Bryan precession factor of a thin ring

Result

A thin uniform ring vibrates in its own plane in a standing flexural pattern with n waves around the circumference (n ≥ 2). When the ring turns slowly at the constant rate Ω about its axis, the pattern turns relative to the ring at the rate

dφ/dt = −[2/(n² + 1)]Ω.

The minus sign means that the pattern lags behind the ring. The ratio 2/(n² + 1) is the Bryan factor in the ring frame. It is 2/5 for n = 2 and 1/5 for n = 3. The derivation obtains the kinetic and elastic energies of the pattern, reduces them to two coordinates and solves the resulting equations. The last section applies the result to the n = 3 mode of a (100) silicon ring.

1. Premises and conventions

Geometry. The centreline of the undeformed ring is a circle of radius a. The cross-section is the same all round, and both of its dimensions are small compared with a. The mass per unit length is μ.

Frame. The angle θ is fixed to the ring and grows counterclockwise. The ring frame turns counterclockwise at the constant rate Ω > 0 relative to an inertial frame. The unit vectors e_r and e_θ point radially outward and along growing θ.

Displacement. A centreline point moves by w(θ,t) along e_r and by v(θ,t) along e_θ. Both are small compared with a. A prime denotes ∂/∂θ and a dot denotes ∂/∂t in the ring frame.

Mechanics. The centreline does not stretch. Shear deformation, the rotary inertia of the cross-section and damping are left out. The supports impose the rotation and exert no force on the flexural pattern.

Slow rotation. Ω is small compared with the vibration frequency ω₀, and terms of order Ω² are dropped.

2. Inextensibility and curvature

A deformed centreline point has the position r = (a + w) e_r + v e_θ. Since e_r′ = e_θ and e_θ′ = −e_r,

r′ = (w′ − v) e_r + (a + w + v′) e_θ.

To first order in the displacement, the length of r′ is a + w + v′. It must remain a, so

v′ = −w.   (1)

The tangent has turned counterclockwise by the angle (v − w′)/a. The change of curvature κ is the derivative of this angle along the arc a dθ:

κ = (v′ − w″)/a² = −(w″ + w)/a²,   (2)

where the last step uses (1).

3. Two coordinates for one order

A radial displacement of order n is

w = X(t) cos nθ + Y(t) sin nθ.   (3)

Integrating (1), with no mean rotation of the ring relative to its frame, gives

v = [−X(t) sin nθ + Y(t) cos nθ]/n.   (4)

The pair (X, Y) fixes both the amplitude and the orientation of the pattern. If X = A cos nφ and Y = A sin nφ, then w = A cos n(θ − φ), so φ is the angle of one antinode of the radial motion. A turn of the point (X, Y) by an angle α in its plane therefore turns the pattern by α/n around the ring.

In a uniform ring, the quadratic energy terms contain no products of different orders, because the integrals of such products over the full circle vanish. A motion that starts in order n therefore stays in order n.

4. Kinetic energy

The velocity in the inertial frame is the velocity relative to the ring plus the contribution of the frame's rotation:

radial component: ẇ − Ωv
tangential component: v̇ + Ω(a + w).

With all integrals taken over θ from 0 to 2π, the kinetic energy is

T = ½μa ∫ [(ẇ − Ωv)² + (v̇ + Ωa + Ωw)²] dθ.

Expanding the squares and keeping terms up to first order in Ω gives

T = ½μa ∫ [ẇ² + v̇² + 2(w v̇ − v ẇ)Ω + 2aΩ v̇] dθ.   (5)

The last term in (5) is the time derivative of μa²Ω ∫ v dθ, since Ω is constant. A total time derivative does not change the equations of motion, so this term can be removed.

Condition (1) holds to first order in the displacement. Keeping the length unchanged to second order requires corrections to w and v that are quadratic in X and Y. In the remaining terms of (5), and in the bending energy below, these corrections appear first at third order in the amplitude. In the term 2aΩ v̇ they remain part of the same total time derivative. The quadratic Lagrangian to first order in Ω thus needs (3) and (4) alone.

Two integrals remain. The integrals of cos² nθ and sin² nθ are each π, and that of sin nθ cos nθ is zero. Hence

∫ (ẇ² + v̇²) dθ = π(1 + 1/n²)(Ẋ² + Ẏ²).   (6)

For the term linear in Ω, the two parts are

∫ w v̇ dθ = (π/n)(XẎ − YẊ)
∫ v ẇ dθ = −(π/n)(XẎ − YẊ).

Their difference is

∫ (w v̇ − v ẇ) dθ = (2π/n)(XẎ − YẊ).   (7)

The radial and tangential motions contribute equally to this coupling. Inserting (6) and (7) into (5) gives

T = ½M(Ẋ² + Ẏ²) + GΩ(XẎ − YẊ),   (8)

M = πμa(1 + 1/n²),   G = 2πμa/n.

The ratio of the two coefficients is

γ = G/M = 2n/(n² + 1).   (9)

The mass per length and the radius cancel in γ.

5. Elastic energy

Let B(θ) be the bending stiffness, so that the elastic energy per unit length is ½Bκ². It is kept as a function of θ here because the silicon ring needs that form. For a uniform ring B is constant. For order n, w″ = −n²w, and (2) gives κ = (n² − 1)w/a². Therefore

U = ½ [(n² − 1)²/a³] ∫ B(θ) w² dθ.   (10)

The square of (3) is

w² = ½(X² + Y²) + ½(X² − Y²) cos 2nθ + XY sin 2nθ.

If B(θ) has no Fourier component of order 2n, the last two terms integrate to zero. With B̄ the mean of B over θ,

U = ½K(X² + Y²),   K = πB̄(n² − 1)²/a³.   (11)

All orientations of the pattern then have the same stiffness. A constant B meets this condition for every n ≥ 2. The frequency without rotation follows from ω₀² = K/M:

ω₀² = [B̄/(μa⁴)] n²(n² − 1)²/(n² + 1).   (12)

6. Equations of motion

The Lagrangian L = T − U, divided by M, is

L/M = ½(Ẋ² + Ẏ²) + γΩ(XẎ − YẊ) − ½ω₀²(X² + Y²).   (13)

For X, the derivative of (13) with respect to Ẋ is Ẋ − γΩY, and the derivative with respect to X is γΩẎ − ω₀²X. For Y, the corresponding derivatives are Ẏ + γΩX and −γΩẊ − ω₀²Y. Lagrange's equations become

Ẍ − 2γΩẎ + ω₀²X = 0
Ÿ + 2γΩẊ + ω₀²Y = 0.   (14)

With the complex coordinate Z = X + iY, the first equation plus i times the second is

Z̈ + 2iγΩŻ + ω₀²Z = 0.   (15)

The middle term is removed by viewing the (X, Y) plane from turning axes. Set

Z = u(t) exp(−iγΩt).   (16)

Then

Ż = (u̇ − iγΩu) exp(−iγΩt)
Z̈ = (ü − 2iγΩu̇ − γ²Ω²u) exp(−iγΩt).

Inserting these in (15) cancels the terms in u̇ and leaves

ü + (ω₀² + γ²Ω²)u = 0.   (17)

To first order in Ω this is ü + ω₀²u = 0, an oscillator with the same frequency in every direction of the u plane.

7. Precession of the pattern

Take the solution u = A cos ω₀t with real A. Equation (16) gives

X = A cos(γΩt) cos ω₀t
Y = −A sin(γΩt) cos ω₀t.

Inserted in (3), these become

w = A cos ω₀t cos(nθ + γΩt) = A cos ω₀t cos n(θ − φ),   φ = −γΩt/n.

This is a standing pattern whose antinodes move at the steady rate −γΩ/n. With γ from (9),

dφ/dt = −[2/(n² + 1)]Ω.   (18)

The rate relative to the inertial frame is the sum of the ring's rate and (18):

Ω + dφ/dt = Ω(n² − 1)/(n² + 1).   (19)

The pattern is carried along by the ring, but more slowly than the ring turns. As n grows, the factor 2/(n² + 1) falls and the pattern follows the ring more closely.

The plot below shows the angle turned by the pattern in the inertial frame, from (19), for n = 2, 3 and 5 at constant slow Ω, with the angle of the ring itself for comparison. The vertical gap between the ring's line and a pattern's line is the lag, which grows in proportion to the angle turned by the ring and is smaller for larger n. After one full turn of the ring, the n = 2 pattern has made 3/5 of a turn and the n = 3 pattern 4/5.

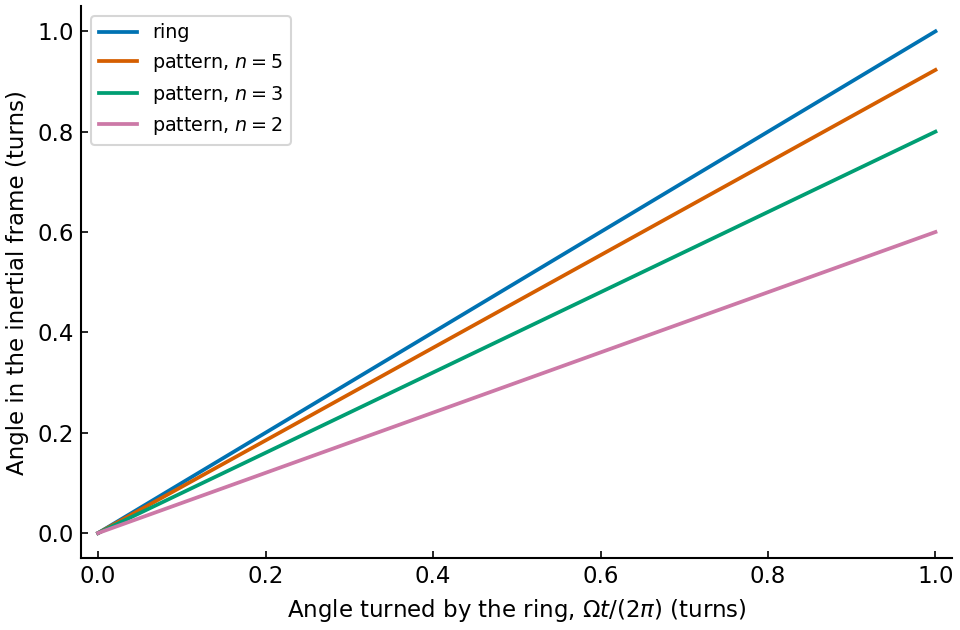

Release from rest. Suppose that the ring is deformed to X = A, Y = 0 and released with Ẋ = Ẏ = 0 in the ring frame. Then Z(0) = A and Ż(0) = 0, and (16) gives u(0) = A and u̇(0) = iγΩA. The solution is

u = A cos ω₀t + iA(γΩ/ω₀) sin ω₀t.   (20)

The point u traces a narrow ellipse with semi-axes A and AγΩ/ω₀. Its long axis is fixed in the u plane, so the main pattern precesses at the rate (18). The short axis describes a second standing pattern, a quarter period out of phase in time and displaced by π/(2n) around the ring.

8. Check with a rigid translation

For n = 1, equations (3) and (4) describe a translation of the whole ring by the vector (X, Y). The curvature change (2) is zero, so a restoring force has to come from outside. Let a spring of equal stiffness in all in-plane directions hold the ring's centre on the axis. Its energy has the form ½K(X² + Y²), and the steps from (13) to (18) apply unchanged.

In the inertial frame the ring's centre is then an oscillator with equal stiffness in all directions. Once it moves along a line through the axis, it stays on that line. Seen from the ring, the line turns at −Ω. Formula (18) with n = 1 also gives −Ω, in agreement with this.

9. Illustration: n = 3 mode of a (100) silicon ring

Model. The ring lies in a (100) plane. Its radius is a = 0.5 mm and the radial width of its rectangular section is b = 10 µm. The axial depth is also small compared with a, and it cancels from the frequency. The density is an assumed parameter, ρ = 2300 kg/m³. The elastic constants are compiled values (Oses 2018, temperature not stated): C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa.

Silicon's stiffness depends on direction, so B varies around the ring. In this section the displacement is restricted to order 3 as a further premise. The results below belong to this one-order model.

Young's modulus along the ring. The cubic compliances are

s11 = (C11 + C12)/[(C11 − C12)(C11 + 2C12)]
s12 = −C12/[(C11 − C12)(C11 + 2C12)]
s44 = 1/C44.

Let a uniaxial stress σ act along a direction in the ring plane with cosines l and m to the two cube axes in that plane. Its components are σl², σm² and the shear stress σlm. Projecting the resulting strain on the same direction and dividing by σ gives

1/E = s11(l⁴ + m⁴) + (2s12 + s44)l²m² = s11 − (2s11 − 2s12 − s44)l²m²,

where l² + m² = 1 was used. With θ measured from a cube axis, the tangent to the ring has l²m² = sin²θ cos²θ = (1 − cos 4θ)/8. Hence

1/E(θ) = P + Q cos 4θ,   (21)

P + Q = 1/E₁₀₀,   P − Q = 1/E₁₁₀.

Here E₁₀₀ is the modulus along a cube axis and E₁₁₀ is the modulus along a face diagonal. The elastic constants give E₁₀₀ = 130 GPa and E₁₁₀ = 169 GPa.

Equal stiffness of all orientations. A fibre at distance z from the centreline has the strain zκ up to sign. Integrating its energy over the section gives B(θ) = E(θ)I, with I = db³/12 and d the axial depth. By (21), E(θ) repeats after π/2, so its Fourier components have orders that are multiples of 4. For n = 3 the order 2n is 6, which is not such a multiple. The condition for (11) is met, and the orientations of the n = 3 pattern have equal stiffness.

Mean modulus. The mean of 1/(P + Q cos 4θ) over the circle is 1/√(P² − Q²) for P > |Q|. Since P² − Q² = (P + Q)(P − Q),

Ē = √(E₁₀₀E₁₁₀) = 148 GPa.   (22)

Frequency. With μ = ρbd, the depth cancels in B̄/μ = Ēb²/(12ρ). Equation (12) with n = 3 gives

ω₀² = [Ēb²/(12ρa⁴)] · 3² · 8²/10,

and the model frequency is ω₀/(2π) = 112 kHz.

Precession. Let the ring turn at Ω = 2 rad/s for 0.5 s. The ratio Ω/ω₀ is 2.84 × 10⁻⁶, so the rotation is slow in the sense of section 1. For n = 3 the Bryan factor is 2/(3² + 1) = 1/5, and the results are

rate of the pattern relative to the ring: −0.400 rad/s
angle turned by the ring: 57.3°
angle of the pattern relative to the ring: −11.5°
angle of the pattern relative to the inertial frame: 45.8°.

If the pattern is released from rest in the ring frame, the amplitude ratio of the second pattern in (20) is γΩ/ω₀ = (3/5)Ω/ω₀ = 1.71 × 10⁻⁶.

The modulus, the density and the dimensions set the frequency. They do not enter the precession angle, which in this model follows from n = 3 and the angle turned by the ring.